# Akhiezer attenuation: sound damped by phonon relaxation

A sound wave in a crystal shifts the frequencies of the thermal phonons. Different modes shift by different fractions, so the wave drives the phonon gas out of internal equilibrium, and the delayed return to equilibrium takes energy from the wave. For $\omega\tau\ll1$ the amplitude attenuation coefficient is

$$\alpha=\frac{C\,T\left(\langle\gamma^2\rangle-\langle\gamma\rangle^2\right)\omega^2\tau}{2\rho v^3}.$$

This page derives the formula, its consequences for frequency and temperature dependence, and a value for sapphire.

## Conventions and premises

A longitudinal plane wave runs along $x$ with displacement $u(x,t)$ and strain $e=\partial u/\partial x$, positive for stretching. Complex amplitudes vary as $\exp[i(qx-\omega t)]$. The amplitude decays as $\exp(-\alpha x)$, so $\alpha=\operatorname{Im}q$. The mass density is $\rho$ and the sound speed at low frequency is $v$.

Phonon mode $j$ has angular frequency $\Omega_j$ without strain. With strain it has

$$\omega_j(e)=\Omega_j\left(1-\gamma_j e+\tfrac12 b_j e^2\right),\qquad \gamma_j=-\left.\frac{\partial\ln\omega_j}{\partial e}\right|_{e=0}.$$

The derivation uses these premises:

1. The strain is small, and all responses are kept to first order in $e$.
2. The wave is slow compared with the thermal phonons, $\omega\ll\Omega_j$. The strain then changes $\omega_j$ but leaves the occupation number $n_j$ unchanged; collisions change $n_j$.
3. Collisions drive every mode towards a Planck distribution at a common local temperature, with one relaxation time $\tau$. They conserve phonon energy.
4. Each volume element is small compared with the wavelength and exchanges no heat with its neighbours. A later section calculates the loss due to heat flow.
5. $\omega\tau\ll1$.

## Step 1: stress at fixed occupation

Let $V$ be the reference volume and $U_0(e)$ the static lattice energy. The energy density is

$$\mathcal{E}=\frac{U_0(e)}{V}+\frac1V\sum_j\hbar\omega_j(e)\left(n_j+\tfrac12\right).$$

By premise 2, the stress is the strain derivative at fixed $n_j$. Write $n_j=n_j^0+\delta n_j$, where $n_j^0$ is the Planck occupation at temperature $T$ and zero strain, and take the unstrained crystal to be free of stress. To first order,

$$\sigma=M_\infty e-\frac1V\sum_j\hbar\Omega_j\gamma_j\,\delta n_j .$$

The real constant $M_\infty$ collects the terms that follow the strain at once: $U_0''/V$ and the part with $b_j$. Any delay between stress and strain must therefore come from $\delta n_j$.

## Step 2: the equilibrium that the modes seek

The Planck occupation $n=1/[\exp(\hbar\Omega/k_BT)-1]$ depends on $\Omega/T$ alone, hence

$$\Omega\frac{\partial n}{\partial\Omega}=-T\frac{\partial n}{\partial T}.$$

Let the common temperature be $T+\vartheta$, with $\vartheta$ of first order. The target occupation is then

$$\bar n_j=n_j^0+\frac{\partial n_j^0}{\partial T}\left(T\gamma_j e+\vartheta\right).$$

A mode lowered in frequency by stretching, $\gamma_j>0$, must gain phonons to be in equilibrium at unchanged temperature.

Now express the actual deviation as a mode temperature $\chi_j$, and define the heat capacity of the mode per unit volume:

$$\delta n_j=\frac{\partial n_j^0}{\partial T}\,\chi_j,\qquad c_j=\frac{\hbar\Omega_j}{V}\frac{\partial n_j^0}{\partial T},\qquad C=\sum_j c_j .$$

Here $C$ is the phonon heat capacity per unit volume at constant strain. Averages are weighted with it: $\langle X\rangle=C^{-1}\sum_j c_jX_j$. The stress becomes

$$\sigma=M_\infty e-C\langle\gamma\chi\rangle .$$

## Step 3: relaxation with energy conservation

Premise 3 reads $\dot n_j=-(n_j-\bar n_j)/\tau$, or

$$\dot\chi_j=-\frac{\chi_j-T\gamma_je-\vartheta}{\tau}.$$

Energy conservation in collisions requires $\sum_j\hbar\omega_j\dot n_j=0$. Since $\dot n_j$ is already of first order, $\omega_j$ may be replaced by $\Omega_j$, which gives $\langle\dot\chi\rangle=0$. For an oscillating response this means $\langle\chi\rangle=0$. Averaging the relaxation equation then fixes the common temperature:

$$\vartheta=-T\langle\gamma\rangle e .$$

This is the adiabatic temperature change of the element. Inserting it leaves

$$\chi_j+\tau\dot\chi_j=T\left(\gamma_j-\langle\gamma\rangle\right)e .$$

A shift shared by all modes produces no deviation, because a change of the common temperature accommodates it. The driving term is the difference between a mode's $\gamma_j$ and the mean.

With the time factor $\exp(-i\omega t)$,

$$\chi_j=\frac{T(\gamma_j-\langle\gamma\rangle)}{1-i\omega\tau}\,e .$$

## Step 4: the complex modulus

Define the variance

$$\Delta=\langle\gamma^2\rangle-\langle\gamma\rangle^2=\langle\gamma(\gamma-\langle\gamma\rangle)\rangle .$$

Substituting $\chi_j$ into the stress gives $\sigma=M(\omega)e$ with

$$M(\omega)=M_\infty-\frac{CT\Delta}{1-i\omega\tau}.$$

The low-frequency modulus is $M_0=M_\infty-CT\Delta=\rho v^2$. Eliminating $M_\infty$,

$$M(\omega)=\rho v^2-\frac{i\omega\tau\,CT\Delta}{1-i\omega\tau}.$$

To first order in $\omega\tau$, $\operatorname{Im}M=-\omega\tau\,CT\Delta$. With the chosen time factor a negative imaginary part means loss.

The work done in one cycle confirms the sign. For $e=e_0\cos\omega t$, the relaxing part of the stress is

$$\sigma_r=-CT\Delta\,e_0\,\frac{\cos\omega t+\omega\tau\sin\omega t}{1+\omega^2\tau^2},$$

and the work absorbed per unit volume is

$$W=\oint\sigma_r\,de=\pi\,CT\Delta\,e_0^2\,\frac{\omega\tau}{1+\omega^2\tau^2}>0 .$$

## Step 5: from modulus to attenuation

The equation of motion $\rho\,\partial^2u/\partial t^2=\partial\sigma/\partial x$ gives $\rho\omega^2=M(\omega)q^2$. Therefore

$$q=\frac{\omega}{v}\left[1-\frac{i\omega\tau}{1-i\omega\tau}\,\frac{CT\Delta}{\rho v^2}\right]^{-1/2}
\simeq\frac{\omega}{v}\left[1+\frac{i\omega\tau}{2}\,\frac{CT\Delta}{\rho v^2}\right],$$

where the second form is of first order in $\omega\tau$. Its imaginary part is the stated result:

$$\boxed{\alpha=\frac{CT\Delta\,\omega^2\tau}{2\rho v^3}}$$

The energy of the wave is quadratic in its amplitude and decays with coefficient $2\alpha$.

## Frequency dependence: constant $Qf$

Define $Q$ as $2\pi$ times the peak elastic energy density $\rho v^2e_0^2/2$, divided by $W$. To first order in $\omega\tau$,

$$\frac1Q=\frac{CT\Delta\,\omega\tau}{\rho v^2}=\frac{2\alpha v}{\omega}.$$

With $f=\omega/2\pi$ this gives

$$Qf=\frac{\rho v^2}{2\pi\,CT\Delta\,\tau}.$$

At fixed temperature, with $\tau$ independent of $\omega$, the right side contains no frequency. Doubling $f$ halves $Q$ and multiplies $\alpha$ by four.

## Replacing $\tau$ by the thermal conductivity

Assume that the same $\tau$ governs heat conduction. In a steady temperature gradient along $x$, a mode with group velocity component $v_{x,j}$ obeys

$$v_{x,j}\frac{\partial n_j^0}{\partial T}\frac{dT}{dx}=-\frac{\delta n_j}{\tau}.$$

The heat flux $V^{-1}\sum_j\hbar\Omega_jv_{x,j}\delta n_j$ equals $-\kappa\,dT/dx$, with $\kappa=C\langle v_x^2\rangle\tau$. If the group velocities are distributed isotropically, $\langle v_x^2\rangle=v_g^2/3$, where $v_g$ is their root mean square. Thus

$$\kappa=\tfrac13Cv_g^2\tau,\qquad
\alpha=\frac{3\kappa T\Delta\,\omega^2}{2\rho v^3v_g^2}.$$

The velocity $v_g$ belongs to the thermal phonons, and $v$ to the sound wave. The heat capacity has dropped out of this second form.

## Temperature dependence above $\Theta$

Let $\Theta$ be defined by the highest phonon frequency, $k_B\Theta=\hbar\Omega_{\max}$. Add the premise that $\tau\propto1/T$, and treat $\rho$, $v$ and all $\gamma_j$ as independent of temperature. Then $T\tau$ is constant, and $\alpha$ varies with temperature as $C\Delta$.

With $x_j=\hbar\Omega_j/k_BT$, the mode heat capacity is

$$c_j=\frac{k_B}{V}\left[\frac{x_j/2}{\sinh(x_j/2)}\right]^2 .$$

It tends to $k_B/V$ as $x_j\to0$ and falls as $x_j$ grows. For $T\ge\Theta$ every $x_j\le1$, so every $c_j$ lies between $r\,k_B/V$ and $k_B/V$, with

$$r=\left[\frac{1/2}{\sinh(1/2)}\right]^2,$$

which is 0.921.

The variance minimises a weighted sum of squares:

$$C\Delta=\min_a\sum_jc_j(\gamma_j-a)^2 .$$

Bounds on all weights therefore carry over to the minimum. Above $\Theta$, $C\Delta$ lies between $r$ times its high-temperature limit and that limit, and so does $\alpha$ relative to its own limit. In this sense the loss is nearly independent of temperature. In the same limit $C$ and $v_g$ become constant, and $\kappa=Cv_g^2\tau/3$ varies as $1/T$: the growing factor $T$ in $\alpha$ is cancelled by the falling conductivity.

## Loss due to heat flow along the wave

Premise 4 excluded heat exchange between compressed and stretched regions. To find the loss from conduction alone, let the modes in each element relax instantly, so that $\chi_j=T\gamma_je+\vartheta$, and let heat flow with diffusivity $D=\kappa/C$. The energy balance is

$$\frac{\partial}{\partial t}\left(T\langle\gamma\rangle e+\vartheta\right)=D\frac{\partial^2\vartheta}{\partial x^2},$$

which gives

$$\vartheta=-\frac{T\langle\gamma\rangle e}{1+iDq^2/\omega}.$$

The stress $-C\langle\gamma\chi\rangle$ then contributes to the modulus

$$-CT\left[\langle\gamma^2\rangle-\frac{\langle\gamma\rangle^2}{1+iDq^2/\omega}\right].$$

To first order in $Dq^2/\omega$, its imaginary part is $-CT\langle\gamma\rangle^2Dq^2/\omega$. With $q=\omega/v$ and $\alpha=-\omega\operatorname{Im}M/(2\rho v^3)$,

$$\alpha_\kappa=\frac{\kappa T\langle\gamma\rangle^2\omega^2}{2\rho v^5},\qquad
\frac{\alpha_\kappa}{\alpha}=\frac{\langle\gamma\rangle^2v_g^2}{3\Delta v^2}.$$

Both losses scale as $\omega^2$, so lowering the frequency does not change their ratio. The mean of $\gamma_j$ sets the conduction loss, and the spread sets the Akhiezer loss.

## Numerical illustration: sapphire at 1 GHz

Take a longitudinal wave along the $c$ axis of sapphire at 300 K.

**Density and sound speed.** The compiled lattice constants are $a=$ 4.7589 Å and $c=$ 12.991 Å (Lallet 2009). The hexagonal cell of corundum has volume $V_c=\sqrt3\,a^2c/2$ and holds six formula units Al₂O₃. With atomic masses of 26.982 amu for Al and 15.999 amu for O, the density is 3987 kg/m³.

Along the threefold axis the longitudinal modulus is $C_{33}$, and both transverse waves have modulus $C_{44}$. The compiled values are $C_{33}=$ 500.9 GPa and $C_{44}=$ 146.8 GPa (both Oses 2018, temperature not stated); they are assumed to apply at 300 K. Then $v=\sqrt{C_{33}/\rho}$ is 1.121 × 10⁴ m/s.

**Model of the thermal phonons.** The conductivity is $\kappa=$ 30 W/(m K) at 300 K (Toher 2017), treated as isotropic. The mean square group velocity is assumed to be the equal-weight average over the three $c$-axis waves,

$$v_g^2=\frac{C_{33}+2C_{44}}{3\rho},$$

so $v_g$ is 8150 m/s. The mode parameters are also assumed: mean $\langle\gamma\rangle=$ 1.2 and standard deviation $\sqrt\Delta=$ 0.8. The losses below are therefore results of this model.

**Check of the premises.** For the heat capacity, assume a Debye spectrum with the compiled Debye temperature $\Theta=$ 1047 K (listed by Wikipedia). With $n=6\times5/V_c$ atoms per unit volume,

$$C=9nk_B\left(\frac{T}{\Theta}\right)^3\int_0^{\Theta/T}\frac{x^4\,dx}{4\sinh^2(x/2)},$$

which is 2.84 × 10⁶ J/(m³ K). From $\tau=3\kappa/(Cv_g^2)$ the relaxation time is 0.477 ps, and $\omega\tau$ is 0.00300, as premise 5 requires. The thermal frequency $k_BT/h$ is 6250 GHz, far above the sound frequency, in line with premise 2.

**Result.**

| Quantity | Value |
|---|---|
| Akhiezer attenuation $\alpha$ | 0.915 m⁻¹ |
| The same in decibels, $20\,\alpha\log_{10}\mathrm{e}$ | 7.94 dB/m |
| $Q=\omega/(2\alpha v)$ | 3.06 × 10⁵ |
| $Qf$ | 3.06 × 10¹⁴ Hz |
| Conduction ratio $\alpha_\kappa/\alpha$ | 0.397 |

The temperature lies below $\Theta$, so the bound on temperature dependence does not apply here. The value of $\alpha$ does not need it, because the conductivity is taken at the temperature of the illustration.

How widely must the $\gamma_j$ be spread for the Akhiezer loss to exceed the loss due to heat flow? The plot shows both attenuation coefficients of the sapphire model against $\sqrt\Delta$, at 1 GHz and 300 K with $\langle\gamma\rangle=$ 1.2 and $\kappa=$ 30 W/(m K) held fixed. The Akhiezer loss grows as the square of the spread while the conduction loss stays constant, and the two are equal at $\sqrt\Delta=$ 0.504.

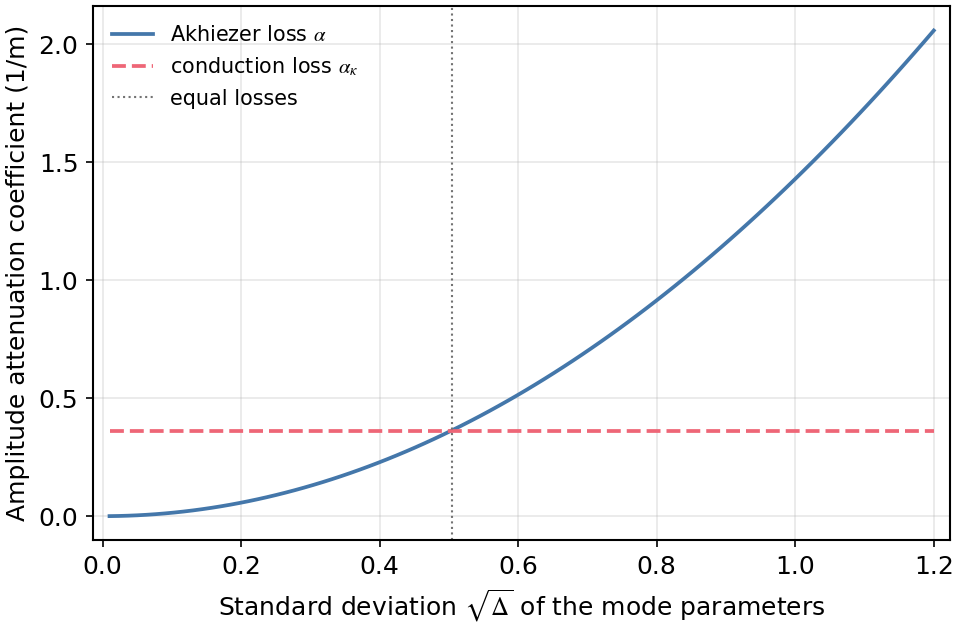

